\section*{The die area that maximises revenue per wafer: limits and scaling}

A die of area $A$ that works sells for $kA^b$ with $b>1$, and a die that fails earns nothing. A wafer of usable area $S$ holds $S/A$ dies, treated as a continuous number without edge loss. Fatal defects have mean density $D$, and the yield is
\begin{equation}
Y(A)=\left(1+\frac{AD}{a}\right)^{-a},\qquad a>0 .
\end{equation}
This is the probability of zero defects when the count on a die is Poisson distributed and its mean follows a gamma distribution with mean $AD$ and shape $a$. The shape $a$ is taken as independent of $A$. Small $a$ means strong clustering; $a\to\infty$ gives the Poisson yield $e^{-AD}$.

\subsection*{1. Let the dimensions work first}

\textbf{Predict:} how does the best area change when $D$ is halved?

Write $s=b-1$ and $x=AD$. The expected revenue per wafer is
\begin{equation}
R=\frac{S}{A}\,kA^b\,Y=SkD^{-s}\,r(x),\qquad
r(x)=x^s\left(1+\frac{x}{a}\right)^{-a}.
\end{equation}
The prefactor does not contain $A$, so the optimum has the form $A^*=x^*(s,a)/D$. Halving $D$ doubles $A^*$. The product $A^*D$ stays fixed, so the yield at the optimum stays fixed too, and the gain appears as a factor $2^s$ in revenue.

\subsection*{2. Find the optimum}

The logarithmic slope is
\begin{equation}
\frac{d\ln r}{d\ln x}=s-\frac{ax}{a+x}.
\end{equation}
\textbf{Predict:} for which $s$ can this slope vanish?

The last fraction rises steadily from 0 towards $a$ without reaching it. If $0<s<a$, the slope changes sign once, from positive to negative, and the maximum is global:
\begin{equation}
x^*=\frac{sa}{a-s},\qquad
A^*=\frac{b-1}{D\,[1-(b-1)/a]} .
\end{equation}
If $s\ge a$, the slope is positive at every $x$ and no finite optimum exists. At $s=a$ the function $r$ climbs towards the plateau $a^a$; for $s>a$ it grows without bound.

Substitution of $x^*$ gives the yield and the scaled revenue at the optimum:
\begin{equation}
Y^*=\left(1-\frac{s}{a}\right)^{a},\qquad
r^*=s^s\left(1-\frac{s}{a}\right)^{a-s}.
\end{equation}

\subsection*{3. Small and large defect counts}

Hold $s$ and $a$ fixed and vary $x=AD$, through either the area or the defect density. Expanding the yield in $x$, and then in $1/x$, gives
\begin{equation}
r=x^s\,[1-x+O(x^2)]\quad(x\to0),
\end{equation}
\begin{equation}
r=a^a x^{s-a}\left[1-\frac{a^2}{x}+O(x^{-2})\right]\quad(x\to\infty).
\end{equation}
\textbf{Predict:} where do the two leading power laws meet?

Equating $x^s$ with $a^ax^{s-a}$ gives $x=a$, that is, $A=a/D$ at fixed density or $D=a/A$ at fixed area. The optimum lies below this crossover when $x^*<a$, which means $s<a/2$.

The mean defect count $x=AD$ is varied here, with the assumed values $b=$ 1.5, so that $s=$ 0.5, and $a=$ 2 held fixed. The scaled revenue $r$ approaches $x^s$ on the left and $a^ax^{s-a}$ on the right. Its maximum, at $x^*=$ 0.667, lies below the crossing of the two power laws at $x=a$.

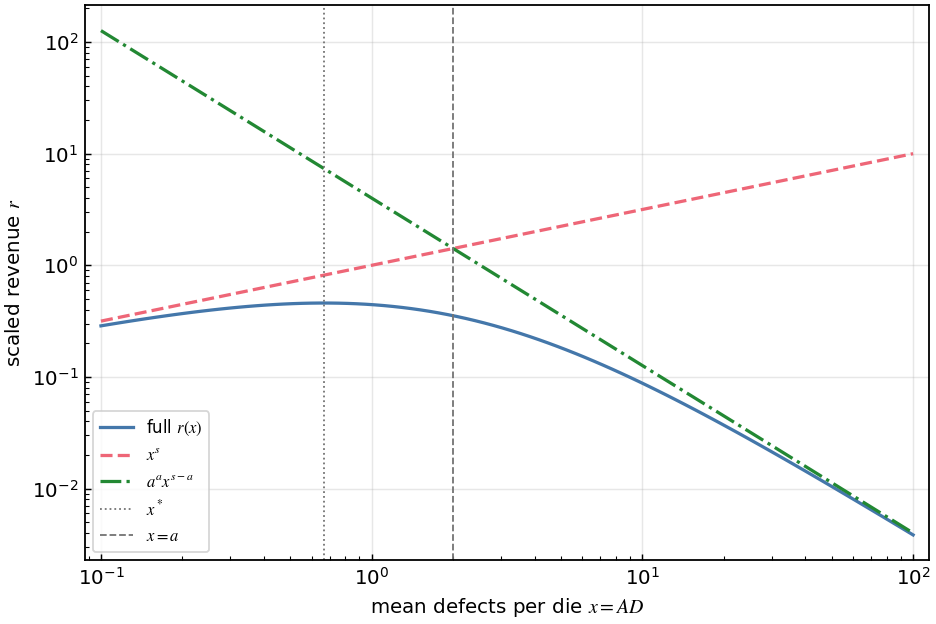

\subsection*{4. Weak and strong clustering}

For $s/a\to0$, a geometric series and the series of the logarithm give
\begin{equation}
x^*=s\left[1+\frac{s}{a}+O\!\left(\frac{s^2}{a^2}\right)\right],\qquad
\ln Y^*=-s-\frac{s^2}{2a}+O\!\left(\frac{s^3}{a^2}\right).
\end{equation}
Two regimes share these formulas. When $s\to0$ at fixed $a$, the best die shrinks to zero area and $Y^*\to1$. When $a\to\infty$ at fixed $s$, the Poisson results $x^*=s$ and $Y^*=e^{-s}$ appear. In the second regime the revenue obeys
\begin{equation}
\ln r^*=s\ln s-s+\frac{s^2}{2a}+O(a^{-2}),
\end{equation}
so the leading effect of clustering is to raise the maximum revenue, although it lowers the yield at the optimum.

Now approach the threshold, with $\delta=a-s\to0^+$. \textbf{Predict:} does revenue diverge along with the area?

At fixed $a$,
\begin{equation}
x^*=\frac{a^2}{\delta}-a,\qquad Y^*=\left(\frac{\delta}{a}\right)^a,
\end{equation}
\begin{equation}
\ln r^*=a\ln a+\delta\left[\ln\frac{\delta}{a^2}-1\right]+O(\delta^2).
\end{equation}
The area diverges and the yield vanishes, but the scaled revenue tends to the finite value $a^a$.

To locate the crossover between these regimes, write the optimum as
\begin{equation}
x^*=s+\frac{s^2}{a-s}.
\end{equation}
The Poisson term and the clustering term are equal at $a=2s$, the same condition that places the optimum at $x=a$.

\subsection*{5. How sharp is the peak?}

Let $u=\ln(A/A^*)$. Differentiating the logarithmic slope once more and inserting $x^*$ gives, for $u\to0$,
\begin{equation}
\ln\frac{R}{R^*}=-\frac{\kappa}{2}u^2+O(u^3),\qquad
\kappa=s\left(1-\frac{s}{a}\right).
\end{equation}
\textbf{Predict:} at fixed $a$, which $s$ makes the peak sharpest?

The parabola $\kappa(s)$ vanishes at $s=0$ and $s=a$ and is largest at $s=a/2$, where $\kappa=a/4$. The curvature is therefore greatest at the crossover and fades towards both limits.

\subsection*{6. Numbers for SiC power switches}

Take a model line of SiC power switches with $D=$ 0.5 cm$^{-2}$. The value exponent $b=$ 1.5, the clustering parameter $a=$ 2 and a fully usable wafer of diameter 150 mm are assumed. The areas, yields and revenues below belong to this model.

\textbf{Predict:} is the best die larger or smaller than the Poisson value $s/D=$ 1 cm$^2$?

It is larger, because $1-s/a<1$:
\begin{itemize}
\item The optimum area is $A^*=$ 1.33 cm$^2$, with yield 56.2\%.
\item The wafer holds 133 dies, of which 74.6 work on average.
\item The power laws cross at $a/D=$ 4 cm$^2$, above the optimum.
\item At this $a$, the optimum reaches the crossover at $b=$ 2.0 and ceases to exist at $b=$ 3.0.
\end{itemize}

Keep $b$ and $D$ and change the assumed clustering parameter:

\begin{center}
\begin{tabular}{lll}
$a$ & $A^*$ (cm$^2$) & $Y^*$ (\%)\\
\hline
0.6 & 6 & 34.1\\
1.0 & 2 & 50\\
2.0 & 1.33 & 56.2\\
10.0 & 1.05 & 59.9\\
$\infty$ & 1 & 60.7\\
\end{tabular}
\end{center}

\textbf{Predict:} what does it cost to build the Poisson-sized die when $a=$ 2?

The full formula for $r$ gives a revenue loss of 1.47\%; the quadratic term $\kappa u^2/2$ gives 1.55\%. The area error enters the loss at second order.

Now halve $D$. At the old area, revenue rises by a factor of 1.31. With the area doubled to the new optimum, the factor is $2^s=$ 1.41. Redesign captures the difference.

\textbf{Predict:} what stops $A^*$ from growing as $D\to0$?

A die cannot exceed the wafer, so $A\le S$. Since $r$ rises up to $x^*$, the constrained optimum is the smaller of $A^*$ and $S$. The two are equal at
\begin{equation}
D_c=\frac{x^*}{S},
\end{equation}
which is 0.00377 cm$^{-2}$ here. Below $D_c$ the model selects one die covering the whole usable area. Above it, $A^*\propto1/D$ and $R^*\propto D^{-s}$ hold.